# Gear predictor-corrector coefficients in Nordsieck form

## 1. Premises and conventions

I want the corrector coefficients for Newton's equation $\ddot x=f(x)$, where $f$ is the force divided by the mass. I write one coordinate. The derivation of the coefficients is linear in the stored quantities and in the force values, so it holds for each Cartesian component of a many-particle system, with $f$ evaluated on the full configuration.

My premises are these.

1. The force depends on positions and not on velocities, and the solution has as many continuous derivatives as the Taylor expansions below require.
2. The step $h$ is constant, and $t_n=nh$.
3. At $t_n$ I store $q\ge3$ values per coordinate. They form the Nordsieck vector $\mathbf z_n$, whose component $z_{n,k}$ approximates the scaled derivative $h^k x^{(k)}(t_n)/k!$ for $k=0,\dots,q-1$.
4. A step consists of one prediction, one force evaluation at the predicted position, and one correction proportional to the mismatch in acceleration.

The correction contains $q$ constants $c_0,\dots,c_{q-1}$, which I fix by two requirements.

- **Stability requirement.** For vanishing force, all eigenvalues of the one-step map other than the two that describe free flight are zero.
- **Accuracy requirement.** The constants still free after that give the recurrence for the positions the highest possible order.

Vector and matrix indices start at zero, and I abbreviate $m=q-3$.

## 2. Predictor and corrector

The Nordsieck vector is the list of coefficients of a polynomial in the reduced time $s=(t-t_n)/h$:

$$p_n(s)=\sum_{k=0}^{q-1}z_{n,k}\,s^k .$$

To predict, I keep this polynomial and move its origin forward by one step. The binomial theorem gives

$$p_n(s+1)=\sum_{j=0}^{q-1}s^j\sum_{k=j}^{q-1}\binom kj z_{n,k}.$$

The predicted vector is therefore

$$\mathbf z^{\rm p}_{n+1}=P\,\mathbf z_n,\qquad P_{jk}=\binom kj . \tag{1}$$

This is the upper triangular Pascal matrix. It contains no $h$, because the powers of the step have been absorbed into the stored values. For four values,

$$P=\begin{pmatrix}1&1&1&1\\0&1&2&3\\0&0&1&3\\0&0&0&1\end{pmatrix}.$$

I denote the predicted position by $y_{n+1}=p_n(1)$ and the scaled force there by $F_{n+1}=h^2f(y_{n+1})$. The component with index 2 should equal half the scaled force, while its predicted value is $p_n''(1)/2$. The corrector adds a fixed multiple of the difference to each component:

$$\mathbf z_{n+1}=P\,\mathbf z_n+\mathbf c\,\Delta_{n+1},\qquad \Delta_{n+1}=\tfrac12\left[F_{n+1}-p_n''(1)\right]. \tag{2}$$

With the correction polynomial $\Lambda(s)=\sum_k c_ks^k$, the same step reads

$$p_{n+1}(s)=p_n(s+1)+\Delta_{n+1}\,\Lambda(s). \tag{3}$$

Now I differentiate twice and set $g_n=p_n''$ and $w=\Lambda''/2$. Both are polynomials of degree at most $m$, and

$$g_{n+1}(s)=g_n(s+1)+\left[F_{n+1}-g_n(1)\right]w(s). \tag{4}$$

The constants $c_0$ and $c_1$ have dropped out of (4). The problem thus splits in two: I first determine $w$, which holds $c_2,\dots,c_{q-1}$, and afterwards $c_0$ and $c_1$.

## 3. Nulling the spurious roots

Let $f=0$. A polynomial $p_n$ of degree at most one has $g_n=0$, receives no correction and is merely shifted. These polynomials describe free flight, and they form an invariant subspace on which the one-step map has the double eigenvalue 1. The map is therefore block triangular. Its other $m+1$ eigenvalues are those of the operator $T$ that (4) defines on polynomials of degree at most $m$:

$$(Tg)(s)=g(s+1)-g(1)\,w(s).$$

I call these eigenvalues spurious, since the two solutions of $\ddot x=0$ are already accounted for.

To find them I use the backward difference $Dg(s)=g(s)-g(s-1)$ and the Newton polynomials

$$N_0(s)=1,\qquad N_j(s)=\frac{s(s+1)\cdots(s+j-1)}{j!}.$$

For $j\ge1$, subtraction gives $DN_j=N_{j-1}$, and $N_j(0)=0$. Applying $D^j$ to an expansion in the $N_j$ and setting $s=0$ therefore picks out the $j$th coefficient. This is Newton's backward formula,

$$g(s)=\sum_{j=0}^{m}(D^jg)(0)\,N_j(s). \tag{5}$$

I write $b_j=(D^jw)(0)$ for the Newton coefficients of $w$.

Let $S$ be the shift, $Sg(s)=g(s+1)$, and let $E$ be evaluation at zero, $Eg=g(0)$. Then $T=S-wES$ differs from $S$ by an operator of rank one. In the basis of powers $S$ is triangular with unit diagonal, so $\det(\lambda-S)=(\lambda-1)^{m+1}$. For $\lambda\ne1$ the matrix determinant lemma gives

$$\det(\lambda-T)=(\lambda-1)^{m+1}\left[1+ES(\lambda-S)^{-1}w\right].$$

Since $S^{-1}=1-D$, and $D^{m+1}=0$ on these polynomials, the operator in the bracket is a terminating geometric series:

$$S(\lambda-S)^{-1}=(\lambda-1-\lambda D)^{-1}=\sum_{j=0}^{m}\frac{\lambda^jD^j}{(\lambda-1)^{j+1}}.$$

Hence

$$\det(\lambda-T)=(\lambda-1)^{m+1}+\sum_{j=0}^{m}b_j\,\lambda^j(\lambda-1)^{m-j}. \tag{6}$$

Both sides are polynomials, so (6) holds at $\lambda=1$ as well.

The stability requirement says that (6) equals $\lambda^{m+1}$. The factorisation of a difference of powers, applied to $\lambda$ and $\lambda-1$, gives

$$\lambda^{m+1}-(\lambda-1)^{m+1}=\sum_{j=0}^{m}\lambda^j(\lambda-1)^{m-j},$$

so $b_j=1$ for all $j$ is a solution. The polynomials $\lambda^j(\lambda-1)^{m-j}$ have different lowest powers of $\lambda$ and are therefore linearly independent. The solution is unique.

For $j\ge1$ I have $N_j(s)=N_j(s+1)-N_{j-1}(s+1)$, so the sum for $w$ telescopes:

$$w(s)=\sum_{j=0}^mN_j(s)=N_m(s+1)=\prod_{j=1}^{m}\left(1+\frac sj\right). \tag{7}$$

By its definition, $w=c_2+3c_3s+6c_4s^2+10c_5s^3+\cdots$. Comparing coefficients gives $c_2=1$ for every $q$, together with the higher constants:

| $q$ | $w(s)$ | $c_3$ | $c_4$ | $c_5$ |
|---|---|---|---|---|
| 3 | $1$ | | | |
| 4 | $1+s$ | $1/3$ | | |
| 5 | $1+\frac32s+\frac12s^2$ | $1/2$ | $1/12$ | |
| 6 | $1+\frac{11}6s+s^2+\frac16s^3$ | $11/18$ | $1/6$ | $1/60$ |

## 4. What the higher components store

I now restore the force. By (7), $w(0)=1$ and $w(-j)=0$ for $j=1,\dots,m$. Evaluating (4) at these points gives

$$g_{n+1}(0)=F_{n+1},\qquad g_{n+1}(-j)=g_n(1-j).$$

Each step enters the new force at $s=0$ and moves the earlier values back by one place. After $m+1$ steps, whatever the starting vector, $g_n$ is the polynomial that interpolates $F_n,F_{n-1},\dots,F_{n-m}$ at $s=0,-1,\dots,-m$. With the backward difference of a sequence, $\nabla F_n=F_n-F_{n-1}$, formula (5) becomes

$$g_n(s)=\sum_{j=0}^{m}N_j(s)\,\nabla^jF_n . \tag{8}$$

The mismatch has a similar form. The values $g_n(1),F_n,\dots,F_{n-m}$ lie on a polynomial of degree at most $m$, so their difference of order $m+1$ vanishes. The list $F_{n+1},F_n,\dots,F_{n-m}$ differs from them in its first entry, which enters that difference with weight one. Thus

$$\Delta_{n+1}=\tfrac12\left[F_{n+1}-g_n(1)\right]=\tfrac12\nabla^{m+1}F_{n+1}. \tag{9}$$

## 5. A closed recurrence for the positions

Let $X_n=p_n(0)$ be the corrected position and $V_n=p_n'(0)$ the corrected velocity multiplied by $h$. Taylor's formula with integral remainder gives

$$p_n(1)=X_n+V_n+\int_0^1(1-s)\,g_n(s)\,ds,\qquad p_n'(1)=V_n+\int_0^1g_n(s)\,ds .$$

Inserting (8) calls for the numbers

$$\gamma_j=\int_0^1N_j(s)\,ds,\qquad \sigma_j=\int_0^1(1-s)\,N_j(s)\,ds, \tag{10}$$

which I collect in the polynomials $\Gamma_m(u)=\sum_{j=0}^m\gamma_ju^j$ and $\Sigma_m(u)=\sum_{j=0}^m\sigma_ju^j$. The predicted position, and the value and slope of (3) at $s=0$, are then

$$y_{n+1}=X_n+V_n+\Sigma_m(\nabla)F_n, \tag{11}$$

$$X_{n+1}=y_{n+1}+\tfrac12c_0\nabla^{m+1}F_{n+1}, \tag{12}$$

$$V_{n+1}=V_n+\Gamma_m(\nabla)F_n+\tfrac12c_1\nabla^{m+1}F_{n+1}. \tag{13}$$

The force is evaluated at $y_n$, so I eliminate $X$ and $V$ to get a closed equation for $y$. Equation (12), taken one step earlier, turns (11) into

$$y_{n+1}-y_n=V_n+\left[\Sigma_m(\nabla)+\tfrac12c_0\nabla^{m+1}\right]F_n .$$

I apply $\nabla$ to both sides. The left side becomes the central second difference of $y$. On the right I need $\nabla V_n$, which follows from (13), taken one step earlier, with $F_{n-1}=(1-\nabla)F_n$:

$$\nabla V_n=\left[(1-\nabla)\Gamma_m(\nabla)+\tfrac12c_1\nabla^{m+1}\right]F_n .$$

The result is

$$y_{n+1}-2y_n+y_{n-1}=K(\nabla)\,F_n, \tag{14}$$

with the polynomial

$$K(u)=(1-u)\Gamma_m(u)+u\,\Sigma_m(u)+\tfrac12c_1u^{m+1}+\tfrac12c_0u^{m+2}. \tag{15}$$

Equation (14) involves the $q$ forces $F_n,\dots,F_{n-q+1}$. For a run that starts from $\mathbf z_0$, and whose first evaluated force is $F_1$, it holds for $n\ge q$. The two remaining constants appear in the two highest coefficients of $K$, one in each.

## 6. The accuracy conditions

I say that (14) has order $r$ if a smooth solution of the differential equation, inserted into it, leaves a residual $O(h^{r+2})$. To find the order I need the series that stands in place of $K$ for the solution itself.

Take first a polynomial $x(t)$, so that all operator series terminate. Taylor's theorem says $1-\nabla=\exp(-h\,d/dt)$, and hence $h\,d/dt=L(\nabla)$ with $L(u)=-\ln(1-u)$. The central second difference is the operator $\nabla^2/(1-\nabla)$. Factoring $L(\nabla)^2=h^2d^2/dt^2$ out of it gives

$$x(t_{n+1})-2x(t_n)+x(t_{n-1})=\kappa(\nabla)\,h^2\ddot x(t_n),$$

$$\kappa(u)=\frac{u^2}{(1-u)L(u)^2}=\sum_{j\ge0}\kappa_ju^j . \tag{16}$$

Suppose that the coefficients $K_j$ of $K$ agree with $\kappa_j$ for $j<r$. The residual is then $[\kappa(\nabla)-K(\nabla)]h^2\ddot x$, which starts with $\nabla^r$ and vanishes for polynomials of degree up to $r+1$. Expanding a general smooth solution about $t_n$, I find the residual

$$(\kappa_r-K_r)\,h^{r+2}x^{(r+2)}(t_n)+O(h^{r+3}). \tag{17}$$

The accuracy requirement therefore means matching as many leading coefficients of $K$ and $\kappa$ as possible.

To compare them I relate $\kappa_j$ to the integrals (10). For $|u|<1$ the binomial series gives $\sum_jN_j(s)u^j=(1-u)^{-s}=e^{sL}$. Integrating over $s$ with the weights $1$ and $1-s$, and using $e^L-1=u/(1-u)$, I get

$$\gamma(u)=\sum_j\gamma_ju^j=\frac{u}{(1-u)L},\qquad \sigma(u)=\sum_j\sigma_ju^j=\frac{u}{(1-u)L^2}-\frac1L .$$

In the combination $(1-u)\gamma+u\sigma$ the two terms $u/L$ cancel, and what is left is $\kappa(u)$. Thus $\kappa_0=1$ and

$$\kappa_j=\gamma_j-\gamma_{j-1}+\sigma_{j-1}\qquad(j\ge1). \tag{18}$$

The first two terms of (15) are the same combination formed from truncated series. Reading off the coefficients gives

$$K_j=\kappa_j\quad(j\le m),\qquad K_{m+1}=\tfrac12c_1-\gamma_m+\sigma_m,\qquad K_{m+2}=\tfrac12c_0 .$$

The first $m+1$ coefficients match for any $c_0$ and $c_1$. By (18), the condition $K_{m+1}=\kappa_{m+1}$ is $c_1/2=\gamma_{m+1}$. The condition $K_{m+2}=\kappa_{m+2}$ fixes $c_0$. In terms of $q$,

$$c_1=2\gamma_{q-2},\qquad c_0=2\kappa_{q-1}. \tag{19}$$

With these values the predicted positions obey the explicit Störmer formula

$$y_{n+1}-2y_n+y_{n-1}=\sum_{j=0}^{q-1}\kappa_j\nabla^jF_n . \tag{20}$$

Its order is $q$. Since $K_q=0$ and no constant is left, the order cannot be raised further when $\kappa_q\ne0$. By (12), the corrected position differs from the predicted one by $\kappa_{q-1}\nabla^{q-2}F_n$, which is $O(h^q)$ along a smooth trajectory because $F_n$ contains the factor $h^2$.

## 7. The coefficients

The integrands in (10) are polynomials. For example,

$$\gamma_2=\int_0^1\frac{s^2+s}{2}\,ds=\frac5{12},\qquad \sigma_2=\int_0^1\frac{s-s^3}{2}\,ds=\frac18 .$$

Doing the others in the same way and applying (18), I obtain:

| $j$ | 0 | 1 | 2 | 3 | 4 | 5 |
|---|---|---|---|---|---|---|
| $\gamma_j$ | $1$ | $1/2$ | $5/12$ | $3/8$ | $251/720$ | $95/288$ |
| $\sigma_j$ | $1/2$ | $1/6$ | $1/8$ | $19/180$ | $3/32$ | 863/10080 |
| $\kappa_j$ | $1$ | $0$ | $1/12$ | $1/12$ | $19/240$ | $3/40$ |

The series (16) continues with $\kappa_6$ = 863/12096 and $\kappa_7$ = 275/4032. Combining (19) with the constants of Section 3 gives the correctors:

| $q$ | $c_0$ | $c_1$ | $c_2$ | $c_3$ | $c_4$ | $c_5$ | order |
|---|---|---|---|---|---|---|---|
| 3 | $1/6$ | $1$ | $1$ | | | | 3 |
| 4 | $1/6$ | $5/6$ | $1$ | $1/3$ | | | 4 |
| 5 | $19/120$ | $3/4$ | $1$ | $1/2$ | $1/12$ | | 5 |
| 6 | $3/20$ | $251/360$ | $1$ | $11/18$ | $1/6$ | $1/60$ | 6 |

They hold under the premises of Section 1: a force independent of velocity, a constant step, one force evaluation at the predicted position, and the mismatch normalised as in (2).

## 8. Three values and velocity Verlet

For $q=3$ I keep $c_1=c_2=1$ and leave $c_0$ open for the moment. Equation (14) becomes

$$y_{n+1}-2y_n+y_{n-1}=F_n+\tfrac12c_0\left(F_n-2F_{n-1}+F_{n-2}\right).$$

Reversing time about $t_n$ leaves the left side unchanged and replaces $F_{n-1}$ and $F_{n-2}$ by $F_{n+1}$ and $F_{n+2}$. The formula keeps its form if and only if $c_0=0$. So there are two distinguished three-value schemes. The accuracy requirement selects $(1/6,1,1)$, of order 3. Time symmetry selects $(0,1,1)$, which by (17) has order 2, because then $K_2=0$ while $\kappa_2=1/12$.

For $\mathbf c=(0,1,1)$ the position receives no correction, so I write $x_n=X_n=y_n$. I set $\mathbf z_n=(x_n,\,hv_n,\,h^2a_n/2)$ and start with $a_0=f(x_0)$. The predictor (1) gives

$$\mathbf z^{\rm p}_{n+1}=\left(x_n+hv_n+\tfrac12h^2a_n,\;\;hv_n+h^2a_n,\;\;\tfrac12h^2a_n\right),$$

and the mismatch is $\Delta_{n+1}=\tfrac12h^2[f(x_{n+1})-a_n]$. Adding it to the last two components yields $a_{n+1}=f(x_{n+1})$ and

$$x_{n+1}=x_n+hv_n+\tfrac12h^2a_n,\qquad v_{n+1}=v_n+\tfrac12h\,(a_n+a_{n+1}).$$

These are the velocity Verlet equations. The three-value scheme $(0,1,1)$ and velocity Verlet generate the same positions and velocities for any force $f(x)$.

## 9. Response of a harmonic mode

To compare the schemes at equal step I take $f=-\omega^2x$ and put $\theta=\omega h$, so that $F_n=-\theta^2y_n$. All five schemes have $K(u)=\sum_{j<r}\kappa_ju^j$, with $r=q$ for those in the last table and $r=2$ for Verlet. Substituting $y_n=\lambda^n$ into (14) gives

$$\lambda-2+\lambda^{-1}+\theta^2K(1-\lambda^{-1})=0 . \tag{21}$$

As $\theta\to0$, two roots tend to 1 and the spurious ones tend to zero. I write the two principal roots as $\lambda=\rho\,e^{\pm i\varphi}$. The differential equation has $\rho=1$ and $\varphi=\theta$, so $\varphi/\theta-1$ is the relative frequency error and $\ln\rho$ is the logarithmic change of amplitude per step.

For Verlet, $K=1$ and $\lambda+\lambda^{-1}=2-\theta^2$. For $\theta<2$ the roots are complex conjugates with product one, so

$$\rho=1,\qquad \varphi=2\arcsin(\theta/2). \tag{22}$$

For general $r$ I set $\ell=\ln\lambda$ and $u=1-e^{-\ell}$, so that $L(u)=\ell$. By (16), $\lambda-2+\lambda^{-1}=\ell^2\kappa(u)$, and (21) becomes $\ell=i\theta\sqrt{K(u)/\kappa(u)}$ for the root with positive $\varphi$. Because $\kappa(u)=1+O(u^2)$,

$$\frac{K(u)}{\kappa(u)}=1-\kappa_ru^r-\kappa_{r+1}u^{r+1}+O(u^{r+2}),\qquad u^r=\ell^r\left[1-\tfrac12r\ell+O(\ell^2)\right].$$

I expand the square root and replace $\ell$ by $i\theta$ inside it. That replacement and the quadratic term of the square root both contribute to $\ell/\theta$ at order $\theta^{2r}$, and $2r\ge r+2$. Hence

$$\ln\lambda=i\theta-\tfrac12\kappa_r(i\theta)^{r+1}-\tfrac12\left(\kappa_{r+1}-\tfrac12r\kappa_r\right)(i\theta)^{r+2}+O(\theta^{r+3}). \tag{23}$$

The real part is $\ln\rho$ and the imaginary part is $\varphi$.

Equation (21) also bounds the step. Its left side equals $\theta^2K(2)-4$ at $\lambda=-1$ and tends to $-\infty$ as $\lambda\to-\infty$. By the intermediate value theorem there is a real root below $-1$ whenever

$$\theta>\theta_*=\frac{2}{\sqrt{K(2)}} . \tag{24}$$

Keeping $h\le h_*=\theta_*/\omega$ is thus necessary to avoid a growing solution of alternating sign. The leading terms from (23) and the bounds (24) are:

| Scheme | $\varphi/\theta-1$ | $\ln\rho$ | $\theta_*^2$ |
|---|---|---|---|
| Verlet | $\theta^2/24$ | $0$ | $4$ |
| $q=3$, $c_0=1/6$ | $11\theta^4/480$ | $-\theta^4/24$ | $3$ |
| $q=4$ | $-19\theta^4/480$ | $-\theta^6/24$ | $2$ |
| $q=5$ | $\left(\tfrac12\kappa_6-\tfrac3{32}\right)\theta^6$ | $3\theta^6/80$ | $60/49$ |
| $q=6$ | $863\theta^6$/24192 | $7\theta^8/96$ | $12/17$ |

For small $\theta$, the schemes of order 3 and 4 damp the mode and those of order 5 and 6 amplify it. The bound on the step falls with each added value.

## 10. Equal-step comparison for a model of molten KCl

I model a vibration in molten KCl by one K⁺–Cl⁻ contact pair moving along its axis. For the separation $R$ I assume Coulomb attraction and an inverse-power repulsion,

$$U(R)=-\frac{e^2}{4\pi\varepsilon_0}\left[\frac1R-\frac{R_0^{\nu-1}}{\nu R^{\nu}}\right],$$

where $e$ is the elementary charge and $\varepsilon_0$ the vacuum permittivity. The minimum lies at $R_0$. I take an assumed contact distance $R_0$ = 3 Å and an assumed exponent $\nu$ = 9, and I define the model mode by the quadratic part of $U$ about this minimum. All results below belong to this model. Differentiating twice gives the force constant and the frequency,

$$k=\frac{(\nu-1)\,e^2}{4\pi\varepsilon_0R_0^3},\qquad \omega=\sqrt{k/\mu},$$

with $\mu$ the reduced mass. The given masses, 39.10 amu for potassium and 35.45 amu for chlorine, lead to $\mu$ = 18.59 amu. Then $k$ = 68.4 N/m, $\omega$ = 47.1 ps⁻¹, and the period is 134 fs.

All schemes get the same step, $h$ = 5 fs, so that $\theta$ = 0.235. A run of 100 ps takes $N$ = 20000 steps, and by premise 4 each scheme evaluates the force that many times.

For Verlet I use (22). For the others I take the principal roots from the one-step matrix, which by (2) is

$$M=\left[1-\mathbf c\left(\mathbf e_2^{\mathsf T}+\tfrac12\theta^2\mathbf e_0^{\mathsf T}\right)\right]P,$$

with unit vectors $\mathbf e_0$ and $\mathbf e_2$. The traces $\tau_n=\operatorname{tr}M^n$ are sums of the $n$th powers of its eigenvalues. Once the spurious powers have decayed, the traces obey $\tau_{n+1}=2\rho\cos\varphi\,\tau_n-\rho^2\tau_{n-1}$, and two successive instances of this relation fix $\rho$ and $\varphi$.

Over the run, the phase error is $N(\varphi-\theta)$. The energy of the oscillation, which I define as $k/2$ times the squared amplitude, changes by the factor $\rho^{2N}$.

| Scheme | $\varphi/\theta-1$ | $\ln\rho$ | Phase error (rad) | $\rho^{2N}$ | $h_*$ (fs) |
|---|---|---|---|---|---|
| Verlet | 0.00232 | 0 | 10.9 | 1 | 42.5 |
| $q=3$, $c_0=1/6$ | 6.92 × 10⁻⁵ | −1.27 × 10⁻⁴ | 0.326 | 0.00634 | 36.8 |
| $q=4$ | −1.17 × 10⁻⁴ | −6.96 × 10⁻⁶ | −0.551 | 0.757 | 30.1 |
| $q=5$ | −9.58 × 10⁻⁶ | 5.91 × 10⁻⁶ | −0.0451 | 1.27 | 23.5 |
| $q=6$ | 5.32 × 10⁻⁶ | 6.53 × 10⁻⁷ | 0.0250 | 1.03 | 17.9 |

The frequency errors and the nonzero values of $\ln\rho$ differ from their leading terms in Section 9 by less than a fifth. Each of the four higher-order schemes has a frequency error less than a tenth of Verlet's in magnitude, and for six values it is smaller by a factor of 440. Verlet keeps the amplitude constant, whereas over the run the four-value scheme loses 24 % of the oscillation energy and the six-value scheme gains 2.6 %.

The plot below shows the magnitude of the frequency error against the step on logarithmic axes, with the model frequency held at $\omega$ = 47.1 ps⁻¹. At small steps Verlet's error grows as $h^2$, while the higher-order schemes form two pairs, as (23) predicts: $h^4$ for three and four values, and $h^6$ for five and six. Within the first pair the four-value scheme has the larger frequency error, despite its higher order.

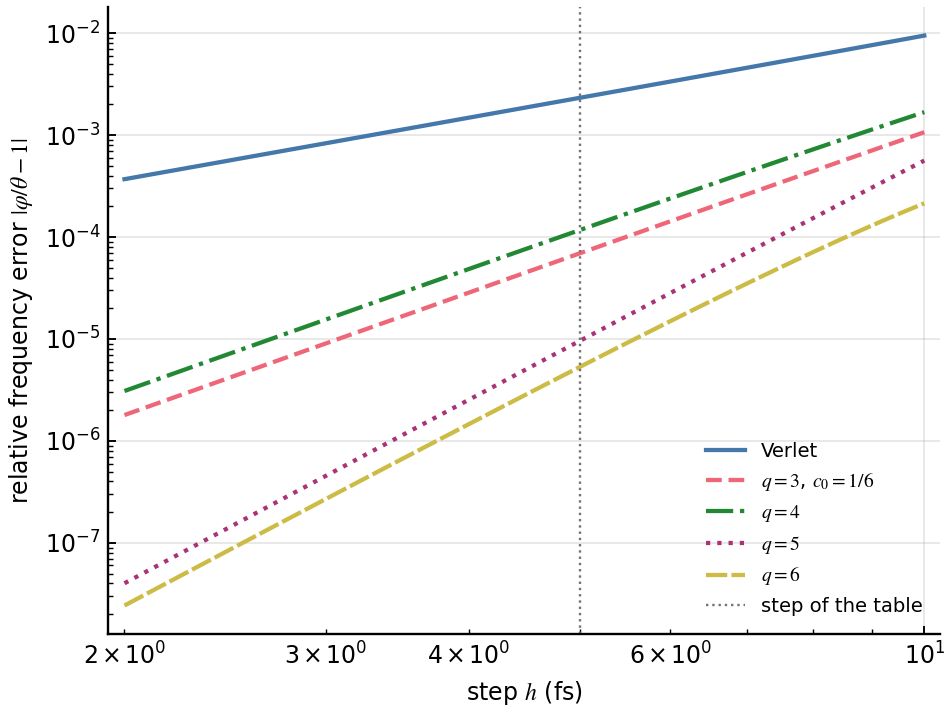

If I lengthen the common step to 20 fs, so that $\theta$ = 0.941, I pass the bound of the six-value scheme and stay below that of Verlet. For six values, (21) then has the real root $\lambda$ = −1.15, which makes a spurious component of the model's motion grow at every step, while both Verlet roots remain on the unit circle.